# The Liouville–Green approximation with Olver's error bound

## 1. What will be proved

**Premises.** On an open interval $(x_1,x_2)$, whose ends may be finite or infinite, let $f$ be positive and twice continuously differentiable, let $g$ be real and continuous, and let $u>0$ be a fixed number. Consider
$$w''=\bigl(u^2 f(x)+g(x)\bigr)\,w .\tag{1}$$
Primes on $w$, $f$ and $g$ are derivatives with respect to $x$. Define the error-control function $F$, up to a constant, by
$$F'(x)=f^{-1/4}\bigl(f^{-1/4}\bigr)''-g\,f^{-1/2}.\tag{2}$$
Since $F'$ is continuous, the total variation of $F$ between two points is
$$\mathcal V_{b,c}(F)=\int_b^c|F'(x)|\,dx .$$

**Result.** Let $\xi(x)=\int f^{1/2}dx$, with any fixed constant of integration.

- If $\mathcal V_{x_1,x}(F)<\infty$, equation (1) has a solution
$$w_+=f^{-1/4}e^{u\xi}(1+\eta_+),\qquad |\eta_+|\le \exp\!\left(\frac{\mathcal V_{x_1,x}(F)}{2u}\right)-1 .$$
- If $\mathcal V_{x,x_2}(F)<\infty$, it has a solution
$$w_-=f^{-1/4}e^{-u\xi}(1+\eta_-),\qquad |\eta_-|\le \exp\!\left(\frac{\mathcal V_{x,x_2}(F)}{2u}\right)-1 .$$

The growing exponential carries the variation from the left end, and the decaying one carries the variation from the right end.

## 2. Straighten the exponent

Write $p=f^{-1/4}$, so that $d\xi/dx=f^{1/2}=p^{-2}$. Substitute $w=p\,W(\xi)$.

> **Predict.** The second derivative of $w$ could contain $W$, $W_\xi$ and $W_{\xi\xi}$. Which of the three drops out?

Differentiate once:
$$w'=p'W+p\,p^{-2}W_\xi=p'W+p^{-1}W_\xi .$$
Differentiate again:
$$w''=p''W+p'p^{-2}W_\xi-p^{-2}p'W_\xi+p^{-3}W_{\xi\xi}=p''W+p^{-3}W_{\xi\xi}.$$
The first-derivative terms cancel, which is the purpose of the prefactor $f^{-1/4}$. Equation (1) has the right-hand side $(u^2p^{-4}+g)\,pW$. Multiplying by $p^3$ gives
$$W_{\xi\xi}=\bigl(u^2+\psi\bigr)W,\qquad \psi=g\,p^4-p^3p''.\tag{3}$$

Now compare $\psi$ with (2), which reads $F'=pp''-gp^2$. Because $dx=p^2\,d\xi$,
$$dF=(pp''-gp^2)\,p^2\,d\xi=-\psi\,d\xi .$$
Hence
$$\int|\psi|\,d\xi=\int|F'|\,dx=\mathcal V(F)\tag{4}$$
over corresponding intervals. The variation of $F$ measures the total perturbation in (3).

## 3. Turn the error into an integral equation

Start with the plus sign and put $W=e^{u\xi}(1+\eta)$. Then
$$W_{\xi\xi}=e^{u\xi}\bigl[\eta_{\xi\xi}+2u\,\eta_\xi+u^2(1+\eta)\bigr],$$
and (3) becomes
$$\eta_{\xi\xi}+2u\,\eta_\xi=\psi\,(1+\eta).\tag{5}$$

> **Predict.** Which integrating factor makes the left side a single derivative?

It is $e^{2u\xi}$, since $(e^{2u\xi}\eta_\xi)_\xi=e^{2u\xi}(\eta_{\xi\xi}+2u\eta_\xi)$. Let $\xi_1$, possibly $-\infty$, be the limit of $\xi$ as $x\to x_1$. Two integrations from $\xi_1$, with vanishing integration constants, suggest
$$\eta(\xi)=\int_{\xi_1}^{\xi}K(\xi,v)\,\psi(v)\,[1+\eta(v)]\,dv,\qquad K(\xi,v)=\frac{1-e^{-2u(\xi-v)}}{2u}.\tag{6}$$

The converse is what the proof needs: a bounded continuous solution of (6) satisfies (5). Split the kernel:
$$\eta=\frac1{2u}\left[\int_{\xi_1}^{\xi}\psi(1+\eta)\,dv-e^{-2u\xi}J(\xi)\right],\qquad J(\xi)=\int_{\xi_1}^{\xi}e^{2uv}\psi(1+\eta)\,dv .$$
Both integrals converge absolutely, because $\int|\psi|dv$ is finite and $e^{2uv}\le e^{2u\xi}$. The fundamental theorem of calculus gives
$$\eta_\xi=\frac{1}{2u}\left[\psi(1+\eta)+2u\,e^{-2u\xi}J-\psi(1+\eta)\right]=e^{-2u\xi}J,$$
$$\eta_{\xi\xi}=-2u\,\eta_\xi+\psi(1+\eta),$$
which is (5).

## 4. Solve it by iteration and bound every term

Set $h_0=1$ and
$$h_{m+1}(\xi)=\int_{\xi_1}^{\xi}K(\xi,v)\,\psi(v)\,h_m(v)\,dv .$$
For $v\le\xi$ the exponential in $K$ lies between 0 and 1, so
$$0\le K(\xi,v)\le\frac1{2u}.\tag{7}$$
Let $\Phi(\xi)=\int_{\xi_1}^{\xi}|\psi|\,dv$. By (4), $\Phi=\mathcal V_{x_1,x}(F)$.

> **Predict.** The first iterate satisfies $|h_1|\le\Phi/(2u)$. Does the second bound carry $\Phi^2$ or $\Phi^2/2$?

The claim is
$$|h_m(\xi)|\le\frac{1}{m!}\left(\frac{\Phi(\xi)}{2u}\right)^m .\tag{8}$$
It holds for $m=0$. If it holds for $m$, then (7) and $d\Phi=|\psi|\,dv$ give
$$|h_{m+1}|\le\frac{1}{(2u)^{m+1}m!}\int_{\xi_1}^{\xi}\Phi^m\,d\Phi=\frac{1}{(m+1)!}\left(\frac{\Phi(\xi)}{2u}\right)^{m+1}.$$
So the second bound carries $\Phi^2/2$, and the factorial comes from the ordered integrations.

Define $\eta=\sum_{m\ge1}h_m$. To the left of any fixed interior point, $\Phi$ is at most its value at that point. The series therefore converges uniformly there, and its sum is continuous and bounded. Uniform convergence and the integrability of $|\psi|$ allow the sum and integral to be exchanged:
$$\int_{\xi_1}^{\xi}K\psi(1+\eta)\,dv=\sum_{m\ge0}\int_{\xi_1}^{\xi}K\psi h_m\,dv=\sum_{m\ge1}h_m=\eta .$$
Thus $\eta$ solves (6), and hence (5). Summing (8) gives
$$|\eta|\le\sum_{m\ge1}\frac1{m!}\left(\frac{\Phi}{2u}\right)^m=\exp\!\left(\frac{\mathcal V_{x_1,x}(F)}{2u}\right)-1 .$$
This proves the statement for $w_+$.

> **Predict.** What change of variable gives $w_-$ without repeating the proof?

Use $\tilde x=-x$. Equation (1) keeps its form, because two derivatives produce two minus signs. The new phase is $\tilde\xi=-\xi$, the right end becomes the left end, and total variation is unchanged by reflection. The result for $w_+$ in $\tilde x$ is the stated result for $w_-$ in $x$. $\blacksquare$

## 5. Which solution has been constructed?

As $x\to x_1$, $\Phi\to0$, so $\eta_+\to0$. Suppose also that $\xi_1=-\infty$. Then $w_+$ is the unique solution with $w/(f^{-1/4}e^{u\xi})\to1$ at that end.

To see this, let $W_+=e^{u\xi}(1+\eta_+)$ and choose $\xi_0$ so far left that $W_+>0$ for $\xi\le\xi_0$. Reduction of order gives every solution of (3) there as
$$W=W_+\left[A+B\int_\xi^{\xi_0}\frac{dv}{W_+(v)^2}\right].$$
The integral diverges as $\xi\to-\infty$, because $W_+^2$ behaves as $e^{2uv}$. The condition $W/W_+\to1$ forces $B=0$ and $A=1$.

## 6. The inner wall of a Morse oscillator

Take a model of the HCl stretch without rotation. Let $r-r_e$ be the displacement from the potential minimum, $\mu$ the reduced mass, $D$ the well depth and $a$ the inverse range. Energies are measured from the minimum, and the model coordinate $s=a(r-r_e)$ runs over the whole real line. The Schrödinger equation is
$$-\frac{\hbar^2}{2\mu}\frac{d^2w}{dr^2}+D\bigl(1-e^{-a(r-r_e)}\bigr)^2w=Ew .$$
With $\epsilon=E/D$ and $\lambda=\sqrt{2\mu D}/(\hbar a)$ it becomes
$$\frac{d^2w}{ds^2}=\lambda^2 f\,w,\qquad f=(y-1)^2-\epsilon,\qquad y=e^{-s}.$$
So $x=s$, $u=\lambda$ and $g=0$. For $0<\epsilon<1$ the inner forbidden region is $y>1+\sqrt\epsilon$, where $f>0$. Its left end is $s\to-\infty$, or $y\to\infty$.

> **Predict.** A bound state must vanish deep inside the wall. Does it correspond to $w_+$ or $w_-$?

As $s$ increases from $-\infty$, the bound state grows out of zero, so the candidate is $w_+$. The matching below confirms it.

**The variation.** Differentiating $f^{-1/4}$ twice gives
$$F'=-\frac{f''}{4f^{3/2}}+\frac{5f'^2}{16f^{5/2}} .$$
Since $d/ds=-y\,d/dy$, we have $f'=-2y(y-1)$ and $f''=4y^2-2y$. Therefore
$$F'=\frac{\tfrac14y^2(y-1)^2+\tfrac12y(y-1)^2+\epsilon\bigl(y^2-\tfrac12y\bigr)}{f^{5/2}} .$$
Each term is positive for $y>1$, so $F$ increases and absolute values are unnecessary. Put $q=y-1$ and use $ds=-dy/y$:
$$\mathcal V=\int_q^\infty\frac{\tfrac14k^3+\tfrac34k^2+\epsilon k+\tfrac12\epsilon}{(k^2-\epsilon)^{5/2}}\,dk .$$
Let $I_j=\int_q^\infty k^j(k^2-\epsilon)^{-5/2}dk$, with $f=q^2-\epsilon$. The substitution $k^2-\epsilon=\zeta$ gives
$$I_3=f^{-1/2}+\frac{\epsilon}{3}f^{-3/2},\qquad I_1=\frac13f^{-3/2}.$$
Differentiating $k^3(k^2-\epsilon)^{-3/2}$ and $k(k^2-\epsilon)^{-3/2}$, then integrating from $q$ to infinity, gives
$$I_2=\frac{q^3f^{-3/2}-1}{3\epsilon},\qquad \epsilon I_0=qf^{-3/2}-2I_2 .$$
Insert these into $\mathcal V=\tfrac14I_3+\tfrac34I_2+\epsilon I_1+\tfrac12\epsilon I_0$:
$$\boxed{\;\mathcal V=\frac{1}{4f^{1/2}}+\frac{5\epsilon+6q}{12f^{3/2}}-\frac{1}{12\epsilon}\left(\frac{q^3}{f^{3/2}}-1\right)\;}\tag{9}$$

**A solution to compare with.** For $\lambda>\tfrac12$, try $w_0=y^{\lambda-1/2}e^{-\lambda y}$. Applying $y\,d/dy$ twice gives
$$\frac{d^2w_0}{ds^2}=\left[\bigl(\lambda-\tfrac12-\lambda y\bigr)^2-\lambda y\right]w_0=\left[\lambda^2y^2-2\lambda^2y+\bigl(\lambda-\tfrac12\bigr)^2\right]w_0 .$$
This is the Morse equation with
$$\epsilon=1-\left(1-\frac1{2\lambda}\right)^2 .$$
The function vanishes at both ends and has no node, so it is the ground state. The dependence of $\epsilon$ on $\lambda$ causes no difficulty, since the theorem was proved at a fixed $u$ and a fixed $f$.

**The phase.** Choose
$$\xi=\ln y-y-\epsilon\,T(y),\qquad T(y)=\int_y^\infty\frac{dt}{t\left[\sqrt{(t-1)^2-\epsilon}+t-1\right]} .$$
Its derivative is correct:
$$\frac{d\xi}{ds}=-y\frac{d\xi}{dy}=y-1-\frac{\epsilon}{\sqrt f+y-1}=\sqrt f,$$
because $\epsilon=(y-1-\sqrt f)(y-1+\sqrt f)$. Dividing $w_0$ by $f^{-1/4}e^{\lambda\xi}$ leaves
$$1+\eta_+=\left(\frac{f}{y^2}\right)^{1/4}e^{\lambda\epsilon T(y)} .\tag{10}$$
As $y\to\infty$, $f/y^2\to1$ and $T\to0$, so the ratio tends to 1. Also $\xi\to-\infty$. By Section 5, $w_0$ is exactly $w_+$, and (10) gives its true relative error factor.

## 7. Numerical illustration

Use the masses 1.0078 amu for $^1$H and 34.969 amu for $^{35}$Cl, an assumed well depth $D=$ 4.6 eV and an assumed inverse range $a=$ 1.9 Å$^{-1}$. The results belong to this model. They follow from the definitions above:

| Quantity | Value |
|---|---|
| $\lambda$ | 24.44 |
| $\epsilon$ | 0.04050 |
| Inner turning point, $r-r_e$ | −0.0965 Å |

Evaluate the approximation at $r-r_e=-$0.3 Å, which lies in the inner forbidden region.

> **Predict.** Will the true error be positive or negative?

Here $\psi=-F'/\sqrt f<0$. The bound is below 1 at this point and, because $\mathcal V$ increases with $s$, also everywhere to its left. Thus $1+\eta_+>0$ throughout the integral in (6). The kernel is positive for $v<\xi$, so $\eta_+<0$.

The numbers at the chosen point are:

| Quantity | Value |
|---|---|
| $y$ | 1.768 |
| $f$ | 0.5497 |
| $\mathcal V$ from (9) | 1.090 |
| Olver bound, $100\,[\exp(\mathcal V/2\lambda)-1]$ | 2.25 % |
| True error, $100\,\eta_+$ from (10) | −1.99 % |

The true error is negative and its magnitude lies below the bound. Replacing $2\lambda$ by $4\lambda$ in the exponent would give 1.12 %, which is smaller than the magnitude of the true error. That altered inequality is therefore false for this oscillator, while the inequality with $2\lambda$ holds.

The plot below shows the magnitude of the true error and the two exponential expressions against the inward displacement $-(r-r_e)$, with the masses, $D=$ 4.6 eV and $a=$ 1.9 Å$^{-1}$ held fixed. All three fall deeper inside the wall, and throughout the plotted range the true error stays below Olver's bound but above the altered one.

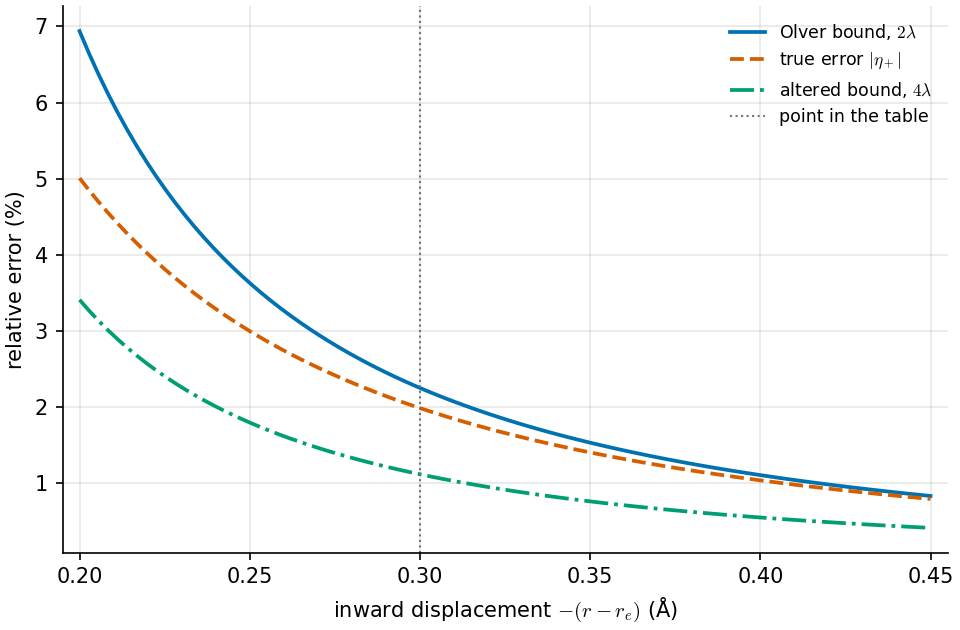

